SINAI DIFFUSION AND CREEP OF A KINK IN A Si-Ge SOLID SOLUTION

A kink on a dislocation in a random alloy moves in an energy landscape that is itself a random walk. With W = kT ln(t/τ), the mean square displacement from a random starting point without applied stress tends to

⟨x²⟩ = (61/180) W⁴/σ²,

and under a weak mean force F₀ the displacement grows as

x ∝ t^μ, with μ = F₀kT/σ, for 0 < μ < 1.

This page defines the symbols, derives both results twice, and lists what each route assumes.

1. THE MODEL

One kink sits at x on a long straight dislocation. To its left the line lies in one Peierls valley, to its right in the neighbouring one. Moving the kink by one step a transfers one line segment between the valleys. If site k holds a Ge atom, the transfer changes the energy by w_k. The two valleys are equivalent on average, so Σw_k = 0. With independent site occupation at Ge fraction c, the energy change per step has mean zero and variance

δ² = c(1−c) Σw_k².

Let successive steps involve different sites. The changes are then independent and their variances add. The potential V(x) therefore obeys

⟨(V(x) − V(0))²⟩ = 2σ|x|, σ = δ²/(2a).

The continuum model takes V as a Gaussian path with independent increments (Brownian motion in x). A resolved shear stress S does the work S·b·h·dx when a kink of height h moves by dx on a line with Burgers vector b. Hence F₀ = Sbh, and the full potential is U(x) = V(x) − F₀x.

The kink is overdamped with bare diffusion coefficient D:

∂P/∂t = D ∂/∂x [∂P/∂x + P U′/kT].

The natural units are

ℓ = (kT)²/σ for length, τ = ℓ²/D for time, kT for energy.

In these units D = 1, the variance of V is 2|x|, and the mean force is F₀ℓ/kT = μ. Replacing τ by another fixed time adds a constant to ln(t/τ), which drops out of the leading term as t → ∞. Angle brackets average over thermal motion and disorder. Γ(·) is the gamma function.

With bias it is convenient to follow the furthest point reached, X(t). If T(x) is the first arrival time at x > 0, then X(t) < x means T(x) > t. The kink itself follows X(t) on the scale t^μ, for this reason. After reaching z+y, it returns to z with probability

∫ from z+y to ∞ of e^(U/kT) du, divided by ∫ from z to ∞ of e^(U/kT) du.

The disorder average of this ratio does not depend on z and vanishes as y → ∞. Let y be a fixed fraction of t^μ. A lag behind X(t) of more than 2y requires a return from (m+1)y to my for some integer m ≥ −1 with (m+1)y ≤ X(t). Since X(t)/t^μ has a limiting distribution (Section 3c), the number of such m stays bounded with probability as close to one as desired, while the probability of each return vanishes as t → ∞. The probability that the lag exceeds any fixed fraction of t^μ therefore tends to zero.

2. ROUTE A: VALLEYS OF THE RANDOM PATH

(a) Where the kink sits

Crossing a barrier B takes a time τ exp(B/kT), to leading order in the logarithm. At time t, barriers below W have been crossed and barriers above W have not.

Mark the maxima and minima of U that survive at scale W. They alternate, neighbours differ in height by at least W, and between them no counter-run reaches W. Call the stretch between two neighbours a slope.

The starting point x = 0 lies on some slope. All intermediate peaks on it are lower than its high end, so the way to the low end has a lower barrier than the way over the high end. That barrier is below W, while leaving the valley costs at least W. At time t the kink is therefore at the low end of its slope.

(b) Length of a slope without bias

Take F₀ = 0 and find ⟨e^(−pL)⟩ for the slope length L. Put k = √(p/σ). Exit problems for U, with x playing the part of time, obey σu″ = pu. A rising slope has two independent parts.

Part 1 runs from the minimum to the first point that is W higher, without return to the minimum. Start ε above the minimum. The weighted exit through the top is sinh(kε)/sinh(kW), and the probability of that exit is ε/W. Their ratio for ε → 0 is

kW/sinh(kW).

Part 2 runs from there to the last maximum before a drop of W. From a running maximum, the path either gains another ε or first falls by W. A gain carries the weight A = sinh(kW)/sinh(k(W+ε)), and a fall has probability ε/(W+ε). Summing over the number of gains gives

[ε/(W+ε)]/(1−A) → tanh(kW)/(kW),

because 1−A = εk coth(kW) to first order in ε. The part of the final, failed attempt that lies before the maximum has a length that vanishes with ε.

The product is

⟨e^(−pL)⟩ = 1/cosh(W√(p/σ)).

By symmetry falling slopes have the same law.

(c) The second moment

With z = W√(p/σ),

1/cosh z = 1 − z²/2 + 5z⁴/24 − 61z⁶/720 + …

Comparison with the expansion in p gives

⟨L⟩ = W²/(2σ), ⟨L³⟩ = (61/120) W⁶/σ³.

A fixed starting point falls on a slope of length L with probability proportional to L, and its position on that slope is uniform. The mean square distance to the low end is L²/3. Therefore

⟨x²⟩ = ⟨L³⟩/(3⟨L⟩) = (61/180) W⁴/σ².

(d) Bias: a sum of trapping times

Now let F₀ > 0 and θ = F₀/σ. Follow the running minimum of U from left to right. From a new minimum, the path either falls by a further ε or first rises by B. Exit probabilities obey σu″ = F₀u′, so the rise comes first with probability

(1 − e^(−θε))/(e^(θB) − e^(−θε)) → θε/(e^(θB) − 1).

Rises higher than B thus occur independently, at a rate θe^(−θB) per unit of descent when θB is large. The minimum descends by F₀ per unit length on average. A rise B traps the kink for τe^(B/kT), and θkT = μ. The number of traps per unit length that hold longer than t is therefore

N(t) = F₀θ (t/τ)^(−μ) = (μ²/ℓ)(t/τ)^(−μ).

The arrival time is a sum of independent trapping times, which gives

⟨e^(−sT(x))⟩ = exp[−x s∫N(t)e^(−st)dt] = exp[−μ²Γ(1−μ)(x/ℓ)(sτ)^μ].

The integral runs from 0 to ∞ and converges at its lower end for μ < 1. Short trapping times, for which N departs from this power law, add terms that vanish faster than s^μ as s → 0. Since x and s enter through x·s^μ, T scales as x^(1/μ). Inverting gives x ∝ t^μ.

3. ROUTE B: LAPLACE TRANSFORM AND A RICCATI VARIABLE

This route starts from the diffusion equation and does not use the Arrhenius rule. Energies, lengths and times are in the units kT, ℓ and τ until stated otherwise.

(a) The Riccati variable

Let φ(y) = ⟨e^(−qT)⟩, averaged over thermal motion, for arrival at x from y < x. It obeys

(e^(−U)φ′)′ = q e^(−U)φ, φ(x) = 1,

and stays bounded to the far left. Put r = φ′/φ > 0 and w = ln r. Then

φ(0) = exp(−∫₀ˣ r dy),
dw = (q e^(−w) − μ − e^w) dy + dV.

So w diffuses along the line with diffusion coefficient 1. Its value at y depends on the potential to the left of y. Setting its current to zero gives the stationary density

p(w) ∝ exp(−q e^(−w) − μw − e^w).

(b) No bias: a box with two walls

Set μ = 0 and λ = ln(1/q). For small q the density p is flat between soft walls at w = −λ and w = 0, with height 1/λ.

Let g(x) = q∫e^(−qt)P(x,t)dt. For x > 0 the kink must first reach x, and the derivative of the Green function jumps there. Hence

g(x) = q exp(−∫₀ˣ r dy)/(r(x) + r̃(x)),

where r̃ is the corresponding variable built from the right. It depends on the potential to the right of x, so it is independent of the other factors.

Consider lengths x of order λ².
• If w reaches the neighbourhood of 0, it spends a length of order λ there with r of order one, and the exponential tends to zero. The upper wall absorbs.
• If w stays away from 0 on the scale λ, the integral of r tends to zero and the exponential tends to one.
• The fraction q/(r + r̃) contributes when both variables are near the lower wall.

Write r = q/α and r̃ = q/β. Close to the lower wall the densities carry the factors e^(−α) and e^(−β), so the wall contributes

∫∫ (dα/α)(dβ/β) e^(−α−β) αβ/(α+β) = ∫₀^∞ e^(−s) ds = 1, with s = α+β.

Thus ⟨g(x)⟩ = n(x,0)/λ. Here n(x,ζ) is the density of ζ = w + λ. It obeys ∂n/∂x = ∂²n/∂ζ², reflects at ζ = 0, vanishes at ζ = λ and starts at 1/λ. A cosine expansion, with m from 0 to ∞, gives

⟨g(x)⟩ = (4/(πλ²)) Σ [(−1)^m/(2m+1)] exp[−(2m+1)²π²x/(4λ²)].

The left side x < 0 follows by symmetry. Integrating term by term,

2∫₀^∞ x²⟨g⟩dx = (2¹⁰ λ⁴/π⁷) Σ (−1)^m/(2m+1)⁷.

The sum is (61/180) π⁷/2¹⁰, so the second moment is (61/180)λ⁴. It is ⟨x²(t)⟩ averaged over times with weight q e^(−qt). If ⟨x²(t)⟩ is non-decreasing at late times, Karamata's Tauberian theorem allows λ to be replaced by ln t. Restoring units, ℓ²[ln(t/τ)]⁴ = W⁴/σ², and

⟨x²⟩ = (61/180) W⁴/σ².

(c) Bias: a small eigenvalue

For 0 < μ < 1 the disorder average of exp(−∫₀ˣ r dy) decays as e^(−Ex), where E is the lowest eigenvalue of

f″ + (q e^(−w) − μ − e^w) f′ − e^w f = −E f.

Multiply by p and integrate over w. The derivative terms form (pf′)′ and drop out, leaving

E = ∫p r f dw / ∫p f dw.

As q → 0, E → 0 and f tends to the solution f₀ of the equation with q = E = 0:

r f₀″ + (1−μ−r) f₀′ − f₀ = 0 (primes now mean d/dr),
f₀(r) = μ∫₀^∞ e^(−ru)(1+u)^(−1−μ) du, f₀(0) = 1.

In the numerator, use p = r^(−μ)e^(−r) and dw = dr/r. The r integral gives Γ(1−μ)(1+u)^(μ−1), and the remaining integral of (1+u)^(−2) is 1. The numerator is μΓ(1−μ). The denominator comes from r of order q, where f₀ = 1, and equals Γ(μ)q^(−μ). So

E = C q^μ, C = μΓ(1−μ)/Γ(μ).

The rest of the spectrum begins at μ²/4 in this limit: the lower wall is a Morse well with one bound state, and the upper wall is repulsive. Therefore, for x of order q^(−μ), with units restored,

⟨e^(−sT(x))⟩ → exp[−C (x/ℓ)(sτ)^μ].

Again x and s enter through x·s^μ, so the distribution of X(t)/t^μ tends to a fixed law and x ∝ t^μ.

The mean furthest point follows from s∫e^(−st)⟨X⟩dt = ∫⟨e^(−sT(x))⟩dx = ℓ/[C(sτ)^μ]. Since X(t) never decreases, the Tauberian theorem gives

⟨X(t)⟩ → ℓ (t/τ)^μ / [μ²Γ(1−μ)].

4. COMPARING THE ROUTES

Without bias both routes give the same distribution. In Route A the density of |x| is the probability that L exceeds |x|, divided by ⟨L⟩. Half of it belongs to each side, and its Laplace transform equals that of the series for ⟨g(x)⟩ in Route B.

With bias both routes give the same μ. The coefficient of x·s^μ in Route A is Γ(1+μ) times that of Route B, and this factor tends to 1 as μ → 0. 

5. A WORKED EXAMPLE

Take a model alloy with Ge fraction 0.1 at 900 K, observed for 3600 s. Its assumed parameters are √(Σw_k²) = 100 meV, step a = 0.4 nm, Burgers vector b = 0.4 nm, kink height h = 0.35 nm and D = 10⁻⁸ cm²/s. They describe the model, not a measured Si-Ge crystal.

Disorder:
δ = 30.0 meV
σ = 1120 meV²/nm

Units:
kT = 77.6 meV
ℓ = 5.35 nm
τ = 2.86 × 10⁻⁵ s

Without stress:
W = 1.45 eV
√⟨x²⟩ = 1080 nm

With the same D and no disorder, √(2Dt) would be 8.49 × 10⁴ nm. The random landscape shortens the displacement.

With stress, inserting the observation time into the asymptotic formula for ⟨X⟩ gives:

Stress (MPa) | μ | growth of ⟨X⟩ per tenfold time | ⟨X⟩ (nm)
4.0 | 0.241 | 1.74 | 6790
8.0 | 0.482 | 3.03 | 1.08 × 10⁵
12 | 0.723 | 5.28 | 2.26 × 10⁶

All three exponents are below 1, so the displacement grows more slowly than linearly in time.

The plot below shows the asymptotic formulas for ⟨X⟩ at the three stresses and for √⟨x²⟩ without stress as functions of time, with the Ge fraction held at 0.1, the temperature at 900 K and the other model parameters unchanged. On the logarithmic axes, each stress gives a straight line of slope μ, while the curve without stress keeps flattening because it grows only as the square of ln(t/τ).

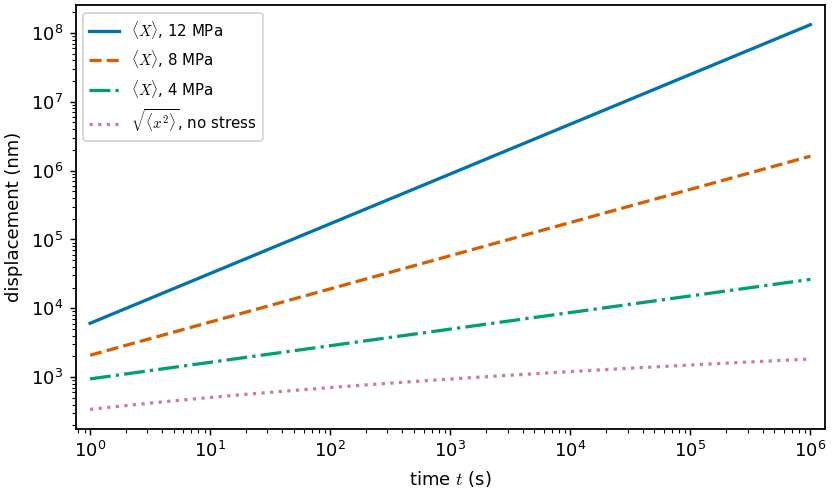

6. WHAT EACH ROUTE ASSUMES

Both routes
• A single kink on an unbounded line, with no creation or annihilation of kinks.
• Overdamped motion with constant D and T.
• Independent Gaussian increments of V, with variance 2σ|x|.
• The late-time limit: W/kT → ∞ without bias, and (t/τ)^μ → ∞ with 0 < μ < 1.

Route A
• The Arrhenius time τe^(B/kT), with corrections that are small compared with ln t in the exponent.
• A kink located at the bottom of its valley, with thermal spread and shared occupation of valleys dropped at leading order.
• With bias, independent trapping times for separate rises above the running minimum.

Route B
• The continuum diffusion equation, from which the barrier rule is not needed as an input.
• Soft walls replaced by a reflecting and an absorbing wall as λ → ∞, and moments taken after that limit.
• A mean square displacement that is non-decreasing at late times, for the return from Laplace variable to time.